Scale length of a vertical channel-all-around oxide transistor

PROBLEM

A vertical transistor has a cylindrical metal gate as its core. An HfO₂ gate insulator surrounds the gate, and a thin In₂O₃ channel shell surrounds the insulator. The channel runs along the axis z, from the source at z = 0 to the drain at z = L.

Dimensions:
• gate radius a = 10 nm
• insulator thickness t_ox = 5 nm
• channel thickness t_s = 2 nm
• channel length L = 30 nm

Assumed relative permittivities of the model:
• insulator ε_ox = 20
• channel ε_s = 9

The insulator ends at b = a + t_ox and the channel at c = b + t_s. No electric flux crosses the outer surface r = c. The transistor is below threshold: mobile charge is left out, and fixed charge does not change with drain voltage.

(a) Derive a closed formula for the scale length by radial averaging, and evaluate it.
(b) Check whether its premises hold for these dimensions. If they do not, find the scale length from the full two-layer problem.
(c) A drain perturbation may reach the middle of the channel with at most 1 % of its value at the drain. Is the channel long enough?

SOLUTION

Step 1. Equation for the drain perturbation

Let u(r,z) be the change in potential when the drain voltage changes at fixed gate and source voltages. Since the charge does not change, u obeys Laplace's equation in each layer:

(1/r) ∂/∂r (r ∂u/∂r) + ∂²u/∂z² = 0

The radial conditions are:
• u = 0 at r = a, because the gate voltage is fixed
• u and ε ∂u/∂r are continuous at r = b
• ∂u/∂r = 0 at r = c

Step 2. Radial averaging

Define the channel average ū(z) = [2/(c² − b²)] ∫ u r dr, with the integral from b to c. Multiply Laplace's equation by r and integrate over the shell. The flux at c vanishes, which leaves

[(c² − b²)/2] d²ū/dz² = b (∂u/∂r) on the channel side of b.

Two approximations close this equation.

First, the potential is taken as uniform across the thin shell, so u(b) = ū.

Second, the z-derivative is dropped in the insulator. Then r ∂u/∂r is constant there, and

u(r) = ū ln(r/a)/ln(b/a).

On the insulator side this gives b ∂u/∂r = ū/ln(b/a). Flux continuity multiplies it by ε_ox/ε_s on the channel side. The result is

d²ū/dz² = ū/L₀², with L₀² = ε_s (c² − b²) ln(b/a)/(2 ε_ox).

For a large radius at fixed thicknesses, c² − b² tends to 2a t_s and ln(b/a) to t_ox/a in leading order. The formula then becomes the planar one, L₀² = ε_s t_s t_ox/ε_ox.

Step 3. Value of the averaged formula

b = 15 nm and c = 17 nm
c² − b² = 64 nm²
ln(b/a) = 0.405

L₀² = 9 × 64 nm² × 0.405 / (2 × 20) = 5.84 nm²

L₀ = 2.42 nm

The planar formula would give 2.12 nm.

Step 4. Check of the insulator approximation

If ū varies as exp(±z/L₀), the dropped term in the insulator is ∂²u/∂z² = u/L₀². Laplace's equation then requires r ∂u/∂r to change between a and b. With the logarithmic profile, the change divided by the value of r ∂u/∂r at b is

η = (1/L₀²) ∫ r ln(r/a) dr, from a to b
η = [b² ln(b/a)/2 − (b² − a²)/4]/L₀²
η = 14.4 nm² / 5.84 nm² = 2.46

The derivation took this change as zero, yet it exceeds the flux term itself. The averaged formula is therefore not self-consistent here, and the z-derivative in the insulator has to be kept.

Step 5. Full two-layer problem

Set u = R(r) exp(±kz), with scale length λ = 1/k. In both layers

R″ + R′/r + k²R = 0,

whose solutions are the Bessel functions J₀(kr) and Y₀(kr). The combination that vanishes at the gate is

P(r) = J₀(kr) Y₀(ka) − Y₀(kr) J₀(ka).

The combination with zero slope at the outer surface is

Q(r) = J₀(kr) Y₁(kc) − Y₀(kr) J₁(kc),

because J₀′ = −J₁ and Y₀′ = −Y₁. Continuity of potential and flux at b requires

ε_ox P′(b) Q(b) = ε_s Q′(b) P(b).

This condition contains the averaged formula as its low-k form. When k tends to 0 at fixed radii, b P′(b)/P(b) tends to 1/ln(b/a), and b Q′(b)/Q(b) approaches k²(c² − b²)/2. Inserting both gives k = 1/L₀.

For the given dimensions the smallest positive root is

k₁ = 0.238 nm⁻¹, so λ = 1/k₁ = 4.20 nm.

As a check, the same radial problem can be discretised with a spacing of 0.1 nm. Its lowest eigenvalue k² gives λ = 4.20 nm, which confirms the root and that it belongs to the lowest mode.

The full scale length is 1.74 times L₀.

Step 6. Channel length

Let the perturbation at the drain have the radial shape R₁ of the lowest mode, scaled so that its channel average is δ. At the source it is zero. Then

ū(z) = δ sinh(z/λ)/sinh(L/λ).

At z = L/2, the identity sinh(2x) = 2 sinh x cosh x gives

ū(L/2)/δ = 1/[2 cosh(L/(2λ))].

For L = 30 nm and λ = 4.20 nm this fraction is 2.82 %. Using L₀ in place of λ would give 0.201 %.

Setting the fraction equal to the limit f = 1 % and solving for the length gives

L_min = 2λ arcosh[1/(2f)] = 38.7 nm.

The channel of 30 nm is too short. With L₀ the same rule would ask for 22.3 nm and would wrongly pass the design.

How long must the channel be to keep the perturbation at its middle within the limit? The plot shows ū(L/2)/δ against L for λ = 4.20 nm and for L₀ = 2.42 nm, with the gate radius, both layer thicknesses and the permittivities held at the values above. At L = 30 nm the curve for λ is still above the limit of 1 %, which it reaches only at 38.7 nm, while the curve for L₀ has already crossed it at 22.3 nm.

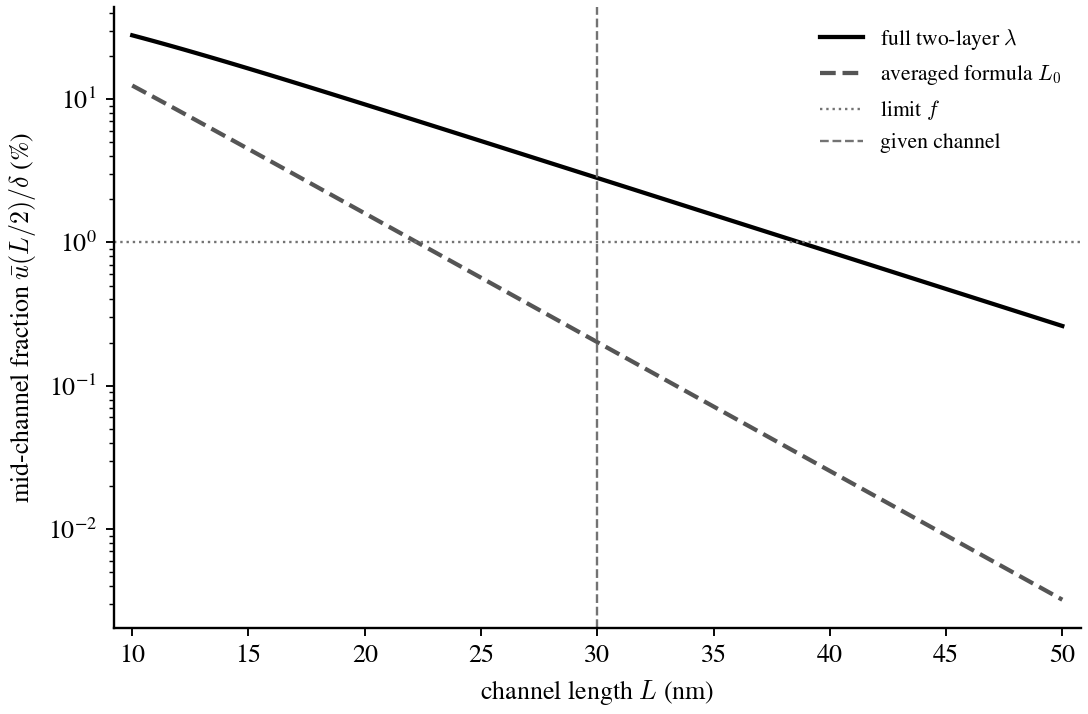

ANSWER

(a) L₀ = √[ε_s (c² − b²) ln(b/a)/(2 ε_ox)] = 2.42 nm.

(b) The insulator approximation fails its own check, with η = 2.46. The full two-layer condition gives λ = 4.20 nm.

(c) The channel is too short: the model requires at least 38.7 nm.

These values belong to the model with the assumed permittivities, fixed charge and no flux through the outer surface.